**Premises and conventions**

The rotor is linear and rigid, with the angular momentum operator $\hbar\mathbf L$, the Hamiltonian $H=BL^2$ and the levels $E_J=BJ(J+1)$. Here $B$ is an energy. The pulse is linearly polarised along $z$, its field is $\mathcal E(t)\cos\omega_0 t$, and $\theta$ is the angle between the molecular axis and $z$. The carrier is far from any resonance, and its period is short against both the envelope and the rotation, so the interaction is averaged over one optical cycle. The polarisability is $\alpha_\parallel$ along the axis and $\alpha_\perp$ across it, with $\Delta\alpha=\alpha_\parallel-\alpha_\perp>0$. Write $C=\cos^2\theta$.

The results to be justified are these. In the limit of a short pulse the state is multiplied by

$$U=e^{iPC},\qquad P=\frac{\Delta\alpha}{4\hbar}\int\mathcal E^2(t)\,dt .$$

An isotropic ensemble then gains the mean energy $\tfrac{8}{15}BP^2$ for every $P$. A rotor that starts in $J=0$ shows, to first order in $P$,

$$\langle\cos^2\theta\rangle=\frac13+\frac{8P}{45}\sin\frac{6Bt}{\hbar},$$

and the free motion repeats after $T=\pi\hbar/B$.

**Comment 1. Where the factor 1/4 and the plus sign come from**

The energy of an induced dipole in a field $\mathbf F$ is $-\tfrac12\mathbf F\cdot\boldsymbol\alpha\cdot\mathbf F$. The field has the component $F\cos\theta$ along the axis and $F\sin\theta$ across it, so

$$\mathbf F\cdot\boldsymbol\alpha\cdot\mathbf F=F^2(\alpha_\parallel\cos^2\theta+\alpha_\perp\sin^2\theta)=F^2(\alpha_\perp+\Delta\alpha\,C).$$

The cycle average of $\cos^2\omega_0t$ is $\tfrac12$, hence

$$V(t)=-\frac{\mathcal E^2(t)}4\,(\alpha_\perp+\Delta\alpha\, C).$$

The term with $\alpha_\perp$ is independent of the angles. It gives a common phase and is dropped. The rest is $V=-\hbar P\,g(t)\,C$, where $g\ge0$ is the envelope squared, normalised to $\int g\,dt=1$. Since the evolution operator contains $-iV/\hbar$, the exponent is $+iPC$.

**Comment 2. What "short" has to mean**

Let the pulse occupy $0\le t\le\tau$, and let $G(t)=\int_0^t g\,dt'$, which rises from 0 to 1. Put $\psi=e^{iPG(t)C}\chi$ into the Schrödinger equation. The derivative of the exponential cancels $V$, and

$$i\hbar\,\dot\chi=B\,e^{-iPGC}L^2e^{iPGC}\,\chi .$$

No approximation has been made. To expand the right side, use $L^2=-\nabla^2$ on the unit sphere and apply the product rule twice. For any constant $p$,

$$e^{-ipC}L^2e^{ipC}=L^2+pD+p^2|\nabla C|^2,\qquad D=-i\left(2\nabla C\cdot\nabla+\nabla^2C\right).$$

The two functions needed are

$$|\nabla C|^2=(2\sin\theta\cos\theta)^2=\sin^22\theta\le1,\qquad \nabla^2C=-4P_2(\cos\theta),$$

where the second follows from $C=\tfrac13+\tfrac23P_2$ and $\nabla^2P_2=-6P_2$. Thus $|\nabla^2C|\le4$.

Start from $\chi_0=|JM\rangle$, and subtract the constant $E_J$ from the generator, which changes only a phase. What remains, acting on $\chi_0$, is $B(PGD+P^2G^2|\nabla C|^2)\chi_0$. With $\|\nabla\chi_0\|=\sqrt{J(J+1)}$ its norm is at most

$$B\left[2P\sqrt{J(J+1)}+4P+P^2\right].$$

A unitary evolution moves its initial vector by no more than the time integral of the norm of the generator on that vector, divided by $\hbar$. Therefore

$$\left\|\chi(\tau)-e^{-iE_J\tau/\hbar}\chi_0\right\|\le\frac{B\tau}{\hbar}\left[2P\sqrt{J(J+1)}+4P+P^2\right].$$

The pulse acts as $U$ when the right side is small. The condition thus contains the initial $J$ and the strength $P$ as well as the ratio of $\tau$ to $\hbar/B$. At fixed $J$ and $P$ the error vanishes as $\tau\to0$. From here on, unless a duration is stated, this limit is taken and $t=0$ is the moment of the kick.

**Comment 3. What "isotropic ensemble" supplies**

An isotropic ensemble is a mixture in which all $2J+1$ sublevels of a level carry the same weight $w_J$, with

$$\sum_J(2J+1)w_J=1 .$$

Levels may be missing. The addition theorem gives $\sum_M|Y_{JM}|^2=(2J+1)/4\pi$ for each $J$, so the orientation density of the ensemble is $1/4\pi$. This holds equally for a single level, for a thermal mixture and for a mixture of odd levels alone. In particular $\langle C\rangle=\tfrac13$ before the pulse.

**Comment 4. Why the energy gain stops at the second power of $P$**

The mean of $L^2$ after the kick is the mean of $e^{-iPC}L^2e^{iPC}$ before it. By Comment 2 this operator is a polynomial of degree two in $P$. The linear term drops out: acting on a function $u$,

$$[C,L^2]u=\nabla^2(Cu)-C\nabla^2u=2\nabla C\cdot\nabla u+u\nabla^2C,$$

so $D=-i[C,L^2]$, and

$$\langle JM|[C,L^2]|JM\rangle=\left[J(J+1)-J(J+1)\right]\langle JM|C|JM\rangle=0 .$$

The quadratic term is a function of $\theta$ and is averaged with the density $1/4\pi$:

$$\langle\sin^22\theta\rangle=4\left(\langle\cos^2\theta\rangle-\langle\cos^4\theta\rangle\right)=4\left(\tfrac13-\tfrac15\right)=\tfrac8{15}.$$

Hence

$$\Delta E=\frac8{15}\,BP^2$$

for every $P$ and every choice of the weights $w_J$.

**Comment 5. The rotor that starts in $J=0$**

Since $P_2Y_{00}=Y_{20}/\sqrt5$,

$$C\,Y_{00}=\frac13Y_{00}+\frac{2}{3\sqrt5}Y_{20}.$$

To first order in $P$ the kicked state at time $t$ is therefore

$$\psi(t)=\left(1+\frac{iP}3\right)Y_{00}+\frac{2iP}{3\sqrt5}\,e^{-6iBt/\hbar}\,Y_{20}.$$

The correction to the first amplitude is a phase at this order. The interference of the two components gives

$$\langle C\rangle-\frac13=2\,\mathrm{Re}\left[\frac{2iP}{3\sqrt5}e^{-6iBt/\hbar}\right]\frac{2}{3\sqrt5}=\frac{8P}{45}\sin\frac{6Bt}\hbar .$$

The signal starts at zero because the kick changes the phase of the wave function and leaves its density unchanged. The alignment grows afterwards, from the angular velocity that the kick imparts.

**Comment 6. The same step when $J=0$ is absent**

A rotor with odd levels alone needs the formula for a general isotropic ensemble. With $C(t)=e^{iHt/\hbar}Ce^{-iHt/\hbar}$, expansion of $U^\dagger C(t)U$ to first order gives

$$\langle C\rangle_t=\frac13-iP\,\langle[C,C(t)]\rangle .$$

Insert complete sets of states. A pair of levels $J,J'$ contributes to the commutator

$$2i\,w_J\sum_M|\langle J'M|C|JM\rangle|^2\,\sin\frac{(E_{J'}-E_J)t}{\hbar}.$$

The operator $C$ conserves $M$ and connects $J$ with $J$ and $J\pm2$, so odd levels stay among themselves. Terms with $J'=J$ vanish. The terms $J\to J+2$ and $J+2\to J$ have opposite sines and combine into

$$\langle C\rangle_t=\frac13+P\sum_Ja_J\sin\omega_Jt,\qquad a_J=2(w_J-w_{J+2})S_J,\qquad \omega_J=\frac{(4J+6)B}\hbar,$$

with $S_J=\sum_M|\langle J+2,M|C|JM\rangle|^2$.

To find $S_J$, apply the recursion

$$\cos\theta\,Y_{JM}=c_{J+1}Y_{J+1,M}+c_JY_{J-1,M},\qquad c_J^2=\frac{J^2-M^2}{4J^2-1},$$

twice. The matrix element is $c_{J+1}c_{J+2}$, so

$$S_J=\frac{\sum_{M=-J}^{J}\left[(J+1)^2-M^2\right]\left[(J+2)^2-M^2\right]}{(2J+1)(2J+3)^2(2J+5)} .$$

The power sums are $\sum M^2=\tfrac13J(J+1)(2J+1)$ and $\sum M^4=\tfrac1{15}J(J+1)(2J+1)(3J^2+3J-1)$. With them the numerator becomes

$$\frac{(J+1)(2J+1)}{15}\left(8J^3+48J^2+94J+60\right)=\frac{2}{15}(J+1)(J+2)(2J+1)(2J+3)(2J+5),$$

and therefore

$$S_J=\frac{2}{15}\,\frac{(J+1)(J+2)}{2J+3}.$$

For $J=0$ with $w_0=1$ this returns $a_0=8/45$. For the lowest odd level, $J=1$ with $w_1=\tfrac13$, it gives $a_1=8/75$ and the signal $\tfrac{8P}{75}\sin(10Bt/\hbar)$.

**Comment 7. A check that links the energy to the signal**

The slope of $\langle C\rangle$ just after the kick can be found without expanding in $P$. Heisenberg's equation gives $\dot C=(iB/\hbar)[L^2,C]=(B/\hbar)D$. Conjugation with $U$ replaces $\nabla$ by $\nabla+iP\nabla C$, so $D$ becomes $D+2P|\nabla C|^2$. With the averages of Comment 4,

$$\frac{d\langle C\rangle}{dt}\bigg|_{0^+}=\frac{16}{15}\,\frac{PB}\hbar .$$

The sum in Comment 6 must have the same slope. Indeed

$$\sum_Ja_J\omega_J=\frac{8B}{15\hbar}\sum_J(w_J-w_{J+2})(J+1)(J+2).$$

Shifting the index in the second part turns this into

$$\frac{8B}{15\hbar}\sum_Jw_J\left[(J+1)(J+2)-(J-1)J\right]=\frac{8B}{15\hbar}\sum_J2(2J+1)w_J=\frac{16B}{15\hbar}.$$

The boundary terms of the shift vanish because $(J-1)J=0$ for $J=0$ and $J=1$.

**Comment 8. Full and quarter revivals**

The product $J(J+1)$ is even. At $T=\pi\hbar/B$ each phase factor is $e^{-i\pi J(J+1)}=1$, so the whole state returns, whatever the strength of the kick. Leaving out the even levels does not shorten this period for a general superposition: the phases of $J=1,3,5$ differ by $10Bt/\hbar$ and $18Bt/\hbar$, and the greatest common divisor of 10 and 18 is 2.

The first-order signal has a further property at $T/4$. For odd $J=2k+1$,

$$\omega_J\frac T4=\frac{(8k+10)\pi}4=2\pi k+\frac{5\pi}2,$$

so each sine equals $+1$. For even $J=2k$ the phase is $2\pi k+\tfrac{3\pi}2$, and each sine equals $-1$. If the weights $w_J$ decrease with $J$, as Boltzmann weights do, all $a_J$ are positive. An ensemble of odd levels then reaches at $T/4$ the largest value that its first-order signal can take, $\tfrac13+P\sum_Ja_J$.

**Comment 9. A pulse of finite length, to first order**

For a pulse with profile $g$ centred at $t=0$, first-order perturbation theory replaces $\sin\omega_Jt$, after the pulse, by

$$\int g(t')\sin\omega_J(t-t')\,dt'=\sin\omega_Jt\int g(t')\cos\omega_Jt'\,dt'$$

when $g$ is even. A Gaussian $g$ with standard deviation $\sigma$ gives the factor $e^{-\omega_J^2\sigma^2/2}$. To this order the finite length lowers each amplitude and leaves its phase unchanged, so the maximum for odd levels stays at $T/4$.

**Comment 10. Numbers for a model rotor with odd levels**

The model is the rigid rotor above, without spin, with odd $J$ alone and a given revival time $T=$ 11.6 ps. It follows that

$$B=\frac{\pi\hbar}T,$$

which is 0.178 meV. The ensemble is thermal with a given rotational temperature $\Theta=$ 10 K, so $w_J\propto e^{-BJ(J+1)/k_B\Theta}$ over odd $J$.

The pulse has the given fluence $\Phi=$ 0.1 J/cm² and a Gaussian intensity profile with the given standard deviation $\sigma=$ 30 fs. The polarisability anisotropy is an assumed parameter, $\Delta\alpha=4\pi\varepsilon_0\,v$ with the volume $v=$ 1 Å³. For a plane wave in vacuum the cycle-averaged intensity is $\tfrac12\varepsilon_0c\,\mathcal E^2$, so $\int\mathcal E^2dt=2\Phi/(\varepsilon_0c)$ and

$$P=\frac{4\pi\varepsilon_0v}{4\hbar}\,\frac{2\Phi}{\varepsilon_0c}=\frac{2\pi v\Phi}{\hbar c}.$$

The results of the model are as follows.

| Quantity | Value |
|---|---|
| Kick strength $P$ | 0.199 |
| Mean energy gain $\tfrac8{15}BP^2$, short-pulse limit | 0.00376 meV |
| Time of largest first-order alignment, $T/4$ | 2.90 ps |
| $\sum_Ja_J$, short-pulse limit | 0.0907 |
| $\sum_Ja_Je^{-\omega_J^2\sigma^2/2}$ | 0.0902 |
| $\langle\cos^2\theta\rangle$ at $T/4$, first order, short-pulse limit | 0.3514 |
| $\langle\cos^2\theta\rangle$ at $T/4$, first order, Gaussian pulse | 0.3513 |

The time $T/4$ lies more than 50 standard deviations after the centre of the pulse, and the tail of the Gaussian beyond it has been dropped.

At $T/4$ the signal of the odd levels is at its maximum and that of the even levels at its minimum, although both rise from $\tfrac13$ with the same slope just after the kick. The curves give the first-order $\langle\cos^2\theta\rangle$ in the short-pulse limit over one period $T=$ 11.6 ps, with $P=$ 0.199 and $\Theta=$ 10 K. The ensemble of even levels is added for comparison and has the same $B$, $P$ and $\Theta$.

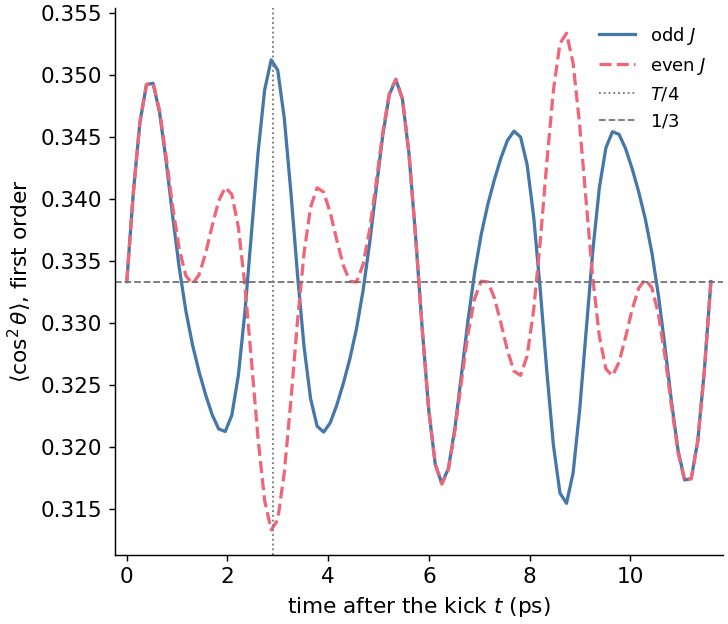

The effect of higher powers of $P$ can be computed for the part of the ensemble that starts in $J=1$. In the short-pulse limit the first-order formula gives $\tfrac13+\tfrac{8P}{75}=$ 0.3545 at $T/4$. Applying the full operator $e^{iPC}$ in a basis of the ten lowest odd levels, and averaging over $M=0,\pm1$, gives 0.3548. The difference between these two values is the contribution of the orders $P^2$ and higher.